Dear colleague,

Your single-crystal couple has few places where vacancies can be made or destroyed, and this decides both how fast its composition profile spreads and how far its markers move. The eight problems below build the law for a composition wave, turn it into a marker shift, and end with numbers for a Ni–Al couple.

Conventions. Diffusion runs along z. The site fractions of A, B and vacancies are c_A, c_B and c_V, with sum 1. All sites have the same volume, and the cross-section is fixed. A flux J is a site fraction times a velocity, measured relative to the lattice. A prime means ∂/∂z. The uniform reference state has c_A = a and c_V = ε, with ε ≪ 1, and b stands for 1 − a. Mixing is ideal, successive jumps are uncorrelated, and the jump rates and the equilibrium vacancy fraction ε do not depend on composition.

PROBLEM 1. Fluxes from exchanges with vacancies

An A atom exchanges with a vacancy on the next lattice plane, a distance d away, at rate Γ_A. Find J_A for slowly varying fractions, then linearise the fluxes of A and of vacancies.

Solution. A plane holds d sites per unit area, in units of the inverse site volume. The forward jumps minus the backward jumps between planes z and z + d give

J_A = Γ_A d [c_A(z) c_V(z+d) − c_A(z+d) c_V(z)].

Expand to first order in d inside the bracket and put W_A = Γ_A d²:

J_A = −W_A (c_V c_A′ − c_A c_V′).

B obeys the same law with W_B. Each atom jump moves a vacancy the other way, so J_V = −J_A − J_B.

Now let c_A = a + α and c_V = ε + ν, with α and ν small. Then c_B changes by −α − ν. Define

D_A = ε W_A, D_B = ε W_B, Δ = D_A − D_B,
D_v = a W_A + b W_B = (a D_A + b D_B)/ε.

To first order,

J_A = −D_A α′ + a W_A ν′,
J_V = Δ α′ − D_v ν′. (1)

D_A and D_B are the intrinsic diffusivities at uniform vacancy fraction, and D_v is the vacancy diffusivity. The second term of J_A is the one that a finite sink strength brings into play: a vacancy gradient drives atoms too.

PROBLEM 2. Balances when sites are created and destroyed

Dislocations create s new sites per existing site and unit time, each new site being a vacancy. Take s = −ν/τ, so that an excess of vacancies is removed with relaxation time τ. The new sites lengthen the crystal along z. Write the linear balances in the laboratory frame.

Solution. Let u be the lattice velocity. Adding the balances of all three species cancels the fluxes J and leaves the balance of sites:

u′ = s. (2)

For A, the balance is ∂c_A/∂t = −(J_A + c_A u)′. To first order its convective part is a u′ = a s. For vacancies there is also the source s, which gives (1 − ε)s in total. Dropping ε against 1,

∂α/∂t = −J_A′ + a ν/τ,
∂ν/∂t = −J_V′ − ν/τ. (3)

The term a ν/τ has a plain meaning. Where vacancies are destroyed, sites disappear and the atoms that remain make up a larger share.

PROBLEM 3. The two limits

Assume that ν follows α quasi-steadily, so that ∂ν/∂t can be dropped from (3). Find the interdiffusion coefficient for perfect sinks and for no sinks.

Solution. Perfect sinks (τ → 0) hold ν at zero, while the production s = −ν/τ stays finite. The vacancy balance then reads s = J_V′ = Δ α″. The A balance becomes

∂α/∂t = D_A α″ − a Δ α″ = D(Darken) α″,
D(Darken) = b D_A + a D_B.

Without sinks (τ → ∞), s = 0 and J_V′ = 0. This gives ν″ = (Δ/D_v) α″, and

∂α/∂t = (D_A − a W_A Δ/D_v) α″ = D(NP) α″,
D(NP) = D_A D_B/(a D_A + b D_B).

The second line follows because W_A/D_v = D_A/(a D_A + b D_B). This is the Nernst-Planck coefficient. The vacancy gradient slows the faster species and speeds up the slower one until the two atom fluxes cancel.

The two coefficients are ordered:

D(Darken)(a D_A + b D_B) − D_A D_B = a b (D_A − D_B)².

The right side is not negative, so D(NP) ≤ D(Darken).

PROBLEM 4. The crossover

Keep τ finite and let α and ν vary as cos(kz). Find the decay coefficient D(k), defined by ∂α/∂t = −k² D(k) α.

Solution. Insert (1) into the quasi-steady vacancy balance:

k² Δ α = (k² D_v + 1/τ) ν.

With the length L defined by L² = D_v τ, the vacancy excess is

ν = k² τ Δ α/(1 + k²L²). (4)

The A balance from (3) and (1) is

∂α/∂t = −k² D_A α + a (k² W_A + 1/τ) ν.

Substituting (4) gives

D(k) = D_A − a Δ (1 + k² W_A τ)/(1 + k²L²).

Put this over one denominator. The part free of k² in the numerator is D_A − aΔ = D(Darken). The part with k² is

τ (D_A D_v − a Δ W_A) = D_v τ (D_A − a W_A Δ/D_v) = L² D(NP).

Therefore

D(k) = [D(Darken) + k²L² D(NP)]/(1 + k²L²). (5)

At kL = 1 the coefficient lies midway between the two limits. The length L is the distance a vacancy diffuses, up to a numerical factor, before a sink takes it. Waves long compared with L follow Darken, and waves short compared with L follow Nernst-Planck.

PROBLEM 5. When the vacancies are quasi-steady

Restore ∂ν/∂t and state the condition under which (5) holds.

Solution. Look for solutions proportional to exp(−σt). The pair (3) gives

σ² − (M₁ + M₂)σ + M₂ k² D(k) = 0,
M₁ = k² D_A, M₂ = k² D_v + 1/τ.

The last term is the determinant of the pair, and the algebra of Problem 4 is what puts it in this form. Two ratios control the roots:

M₁/M₂ < D_A/D_v = ε D_A/(a D_A + b D_B),
k² D(k)/M₂ < D(Darken)/D_v = ε D(Darken)/(a D_A + b D_B).

If both right-hand sides are small, the roots are M₂ and k² D(k) to leading order. The first belongs to the vacancies settling down, the second to the composition wave.

The settling takes a time 1/M₂, which is at most τ. By (4), the settled ν is at most |Δ/D_v| times |α|, a quantity of order ε. A couple that starts with ν = 0 therefore changes its α by an amount of order ε while the vacancies settle. From then on (5) applies.

PROBLEM 6. L from the dislocation density

Straight parallel dislocations of density ρ hold the vacancy fraction at ε on a core radius r₀. Give each one a cylindrical cell of radius R with πR²ρ = 1, and let no vacancies cross the cell wall. Composition is taken as uniform across the cell. Find L.

Solution. Supply vacancies uniformly at rate g per site. In the steady state,

D_v (1/r) d(r dν/dr)/dr = −g, ν(r₀) = 0, dν/dr = 0 at R.

Integrating twice,

ν(r) = (g/2D_v) [R² ln(r/r₀) − (r² − r₀²)/2].

For r₀ ≪ R the average over the cell is

⟨ν⟩ = (g R²/2D_v) [ln(R/r₀) − 3/4].

Supply equals removal, g = ⟨ν⟩/τ, which fixes τ. Then

L² = D_v τ = [ln(R/r₀) − 3/4]/(2πρ). (6)

The vacancy diffusivity has cancelled. L² is the inverse dislocation density times a factor that depends on ρ through a logarithm. Using this τ in (3) means smearing the dislocations into a uniform sink, which is a premise of everything below.

PROBLEM 7. Lattice velocity and marker shift

Find the lattice velocity that goes with a composition wave. Then take a couple with c_A = a − δ/2 for z < 0 and a + δ/2 for z > 0, both halves extending far beyond the diffusion zone, and find the shift X(t) of inert markers placed at z = 0. Work to first order in δ and for t ≫ τ.

Solution. From (2), u′ = −ν/τ. With (4) this is −k²Δα/(1 + k²L²), and since α″ = −k²α,

u = Δ α′/(1 + k²L²). (7)

Darken's velocity is Δ α′. A finite sink strength divides it by 1 + k²L², wave by wave. For D_A > D_B the markers move towards the side rich in A.

The gradient of the initial step contains all wavenumbers with equal weight, and each decays according to (5):

α′(0,t) = (δ/π) ∫₀^∞ exp(−D(k)k²t) dk.

Divide each wave by 1 + k²L², multiply by Δ and integrate over time. The factor 1 + k²L² cancels the denominator of D(k):

X(t) = (Δδ/π) ∫₀^∞ [1 − exp(−D(k)k²t)]/{k² [D(Darken) + k²L² D(NP)]} dk. (8)

For L = 0 this becomes Darken's shift,

X_D(t) = Δδ √(t/(π D(Darken))).

Measure the zone by w = 2√(D(Darken) t), and write r = D(NP)/D(Darken). Two limits of (8) tell the story.

Early times, w ≪ L. Replace 1 − exp(−y) by y. The integral reduces to t ∫₀^∞ dk/(1 + k²L²) = πt/(2L), so

X → Δδ t/(2L), X/X_D → √π w/(4L). (9)

The shift starts in proportion to t instead of √t. Since 1 − exp(−y) ≤ y, the value Δδ t/(2L) is also an upper bound at every time when Δδ > 0. In this regime the waves that are just decaying have kL ≫ 1, so the profile spreads with D(NP).

Late times, w ≫ L. The exponential in (8) survives for k of order 1/w, where kL ≪ 1 and it agrees with Darken's exponential to leading order. What remains of the difference between the two shifts is

X_D − X → (Δδ/(π D(Darken))) ∫₀^∞ r L²/(1 + r k²L²) dk = Δδ L √r/(2 D(Darken)). (10)

The lag tends to a constant. Relative to the growing X_D it fades:

X/X_D → 1 − √(πr) L/w.

So the marker shift is suppressed while the zone is narrower than L, and it approaches Darken's value once the zone is much wider. The missing distance is not made up later.

PROBLEM 8. A single-crystal Ni–Al couple

Two single-crystal halves share one fcc lattice and orientation. A is Al and B is Ni. The mean Al fraction is 0.10 and the step is δ = 0.04. As parameters of a model couple, assume D_Al = 5 × 10⁻¹⁵ m²/s, D_Ni = 10⁻¹⁵ m²/s, ε = 10⁻⁵, a dislocation density of 10⁶ per cm² and a core radius of 0.5 nm. How do composition waves decay, and how far do markers at the contact plane move?

Solution. The limiting coefficients are

D(Darken) = 4.60 × 10⁻¹⁵ m²/s,
D(NP) = 3.57 × 10⁻¹⁵ m²/s.

The cell radius is R = 5.64 µm, and (6) gives L = 11.7 µm. The product L²ρ is 1.37, so here L² is indeed about the inverse dislocation density. The crossover kL = 1 falls at a wavelength of 2πL = 73.4 µm.

A composition wave with a period of 10.0 µm decays with D(k) = 3.59 × 10⁻¹⁵ m²/s, close to Nernst-Planck. One with a period of 1000 µm decays with D(k) = 4.59 × 10⁻¹⁵ m²/s, close to Darken. Both waves live in the same crystal with the same dislocations.

Next, check the premise on time. The vacancy diffusivity is 1.40 × 10⁻¹⁰ m²/s and the relaxation time is τ = 0.976 s. The shortest anneal below is more than a hundred times longer, so the vacancies are quasi-steady.

Evaluating (8) for four anneals gives this table:

t (s) | w (µm) | Darken shift X_D (nm) | shift X (nm) | X/X_D
600 | 3.32 | 32.6 | 3.75 | 0.115
6000 | 10.5 | 103 | 31.2 | 0.303
60000 | 33.2 | 326 | 197 | 0.604
600000 | 105 | 1030 | 869 | 0.843

In the first row the zone is narrower than a third of L. The early-time bound Δδ t/(2L) is 4.11 nm, and the shift from (8) lies just below it. Darken's formula would promise more than five times as much.

In the second row w is still below L, and the shift is less than half of Darken's. In the third row w exceeds L, and the shift has passed one half. The lag that remains at late times is, from (10), 179 nm.

Two consequences follow for the way you read such a couple. First, suppose you took the shift X of the first row and inferred Δ from Darken's formula. You would obtain 4.60 × 10⁻¹⁶ m²/s instead of the value 4.00 × 10⁻¹⁵ m²/s that was put in. The small shift would look like nearly equal diffusivities, although Al was assumed to be 5.00 times as fast as Ni. Second, the time dependence tells the two causes apart. Nearly equal diffusivities with strong sinks give a small shift that grows as √t, while weak sinks give one that starts in proportion to t.

The annealing time t is varied in the plot of the shift X from (8), Darken's shift X_D and the early-time bound Δδ t/(2L), with δ = 0.04, a dislocation density of 10⁶ per cm² and the other parameters of the model couple held fixed. On the logarithmic axes X first runs just below the bound, in proportion to t, and then bends over towards Darken's √t line. The vertical line marks the time at which the zone width w equals L.

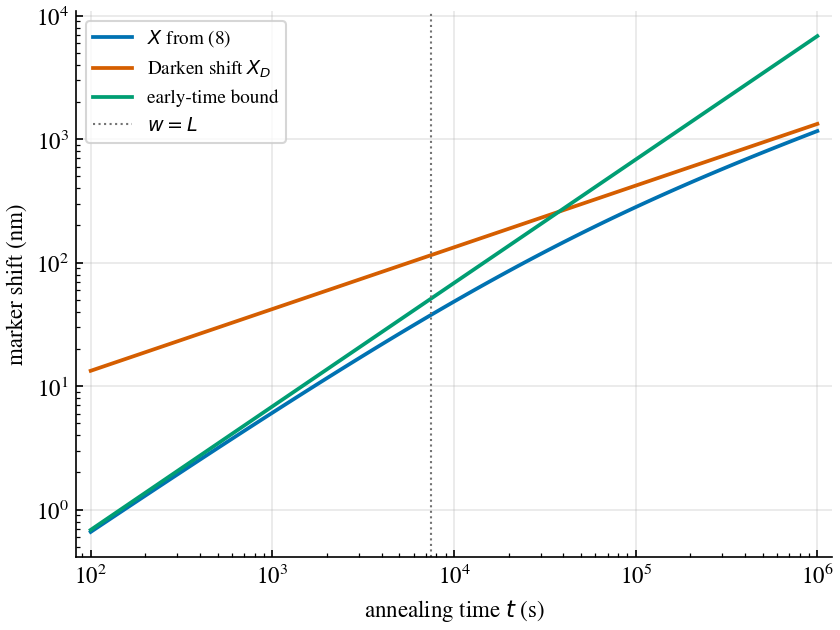

The numbers belong to the model couple with its assumed diffusivities, vacancy fraction and dislocations. The forms (5) and (8) rest on the premises stated above: ideal mixing, uncorrelated jumps, equal site volumes, a small composition step and a uniform sink.